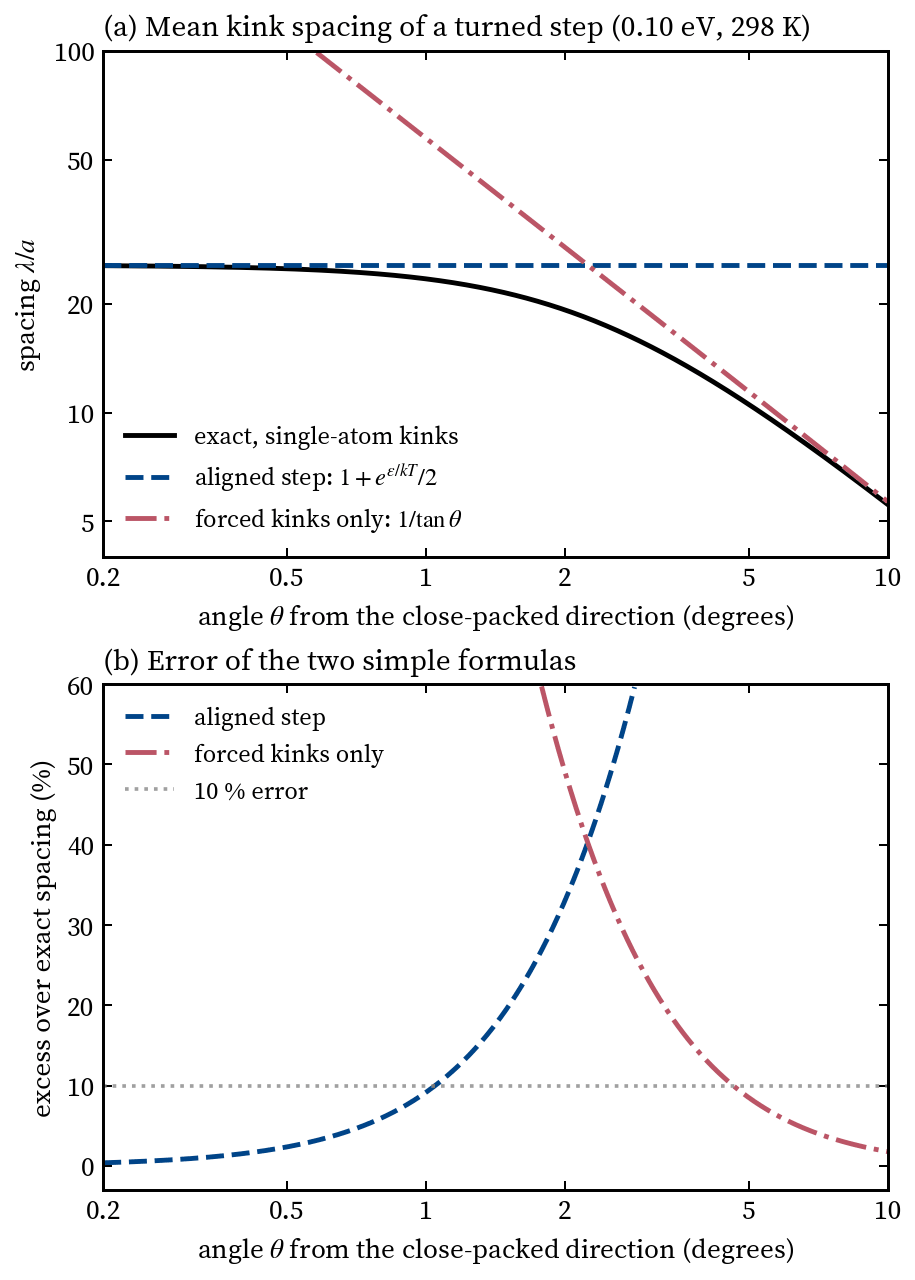

**Task.** An atomic step on a square lattice is turned by an angle $\theta$ from the close-packed direction. It is modelled at equilibrium, with single-atom kinks of either sign, each assumed to cost $\varepsilon = 0.10$ eV. Spacings $\lambda$ are measured along the close-packed direction, in units of the atom spacing $a$.

Cover the legends.

1. In panel (a), one line counts only the kinks of an aligned step, one only those that the angle demands, and one treats both together. Assign them by shape.
2. Over which angles is each simple formula within 10 % of the full result?
3. Do the two kink densities simply add? Decide from the crossing in panel (b).

**Line of reasoning**

**1. Shapes.** The level line does not respond to the angle, so its kinks are purely thermal: the aligned step. The straight descending line falls tenfold between 1° and 10°. That is the behaviour of $1/\tan\theta$ at small angles, where each kink shifts the edge by one atom: forced kinks only. The bent line follows the first at small angles and the second at large ones, so it contains both. It lies below both, because each simple formula leaves out kinks and therefore makes the spacing too long.

**2. Ranges.** In panel (b), the rising curve belongs to the aligned formula and the falling one to the forced-kink formula. Their intersections with the dotted line give the working rule:

- up to about 1°: use $\lambda/a = 1+\tfrac12 e^{\varepsilon/kT}$;
- from about 4.6° to the 10° drawn: use $\lambda/a = 1/\tan\theta$;
- in between: use neither if 10 % is the tolerance.

These limits belong to 298 K and to single-atom kinks. Allowing deeper kinks lengthens the full spacing at 5° by 7 %, so the upper boundary is the less firm one.

**3. The crossing.** Here both formulas predict the same kink density. If the densities added, the true density would be twice as large, and both formulas would overshoot the spacing by 100 %. The curves meet at only about 40 %, so the densities do not add.

The reason lies in the balance between the two signs. Let $p_+$, $p_-$ and $p_0$ be the probabilities that a junction between atom columns has a kink of either sign or is straight. Opposite kinks form in pairs from two straight junctions and vanish again, so equilibrium fixes $p_+p_-/p_0^2$. While kinks are rare, $p_0\approx1$ and the product $p_+p_-$ is nearly constant. Turning the step raises $p_+$ and thereby suppresses $p_-$. With $p_+-p_-=\tan\theta$, the total density $c=p_++p_-$ obeys

$$c^2=(p_+-p_-)^2+4p_+p_-\approx\tan^2\theta+c_0^2,$$

where $c_0$ is the density of the aligned step. The densities combine almost like perpendicular sides of a triangle. Equal sides would give an excess of $\sqrt2-1$, or 41 %. The crossing lies about one percentage point lower because the turned step has fewer straight junctions, which slightly reduces $p_+p_-$.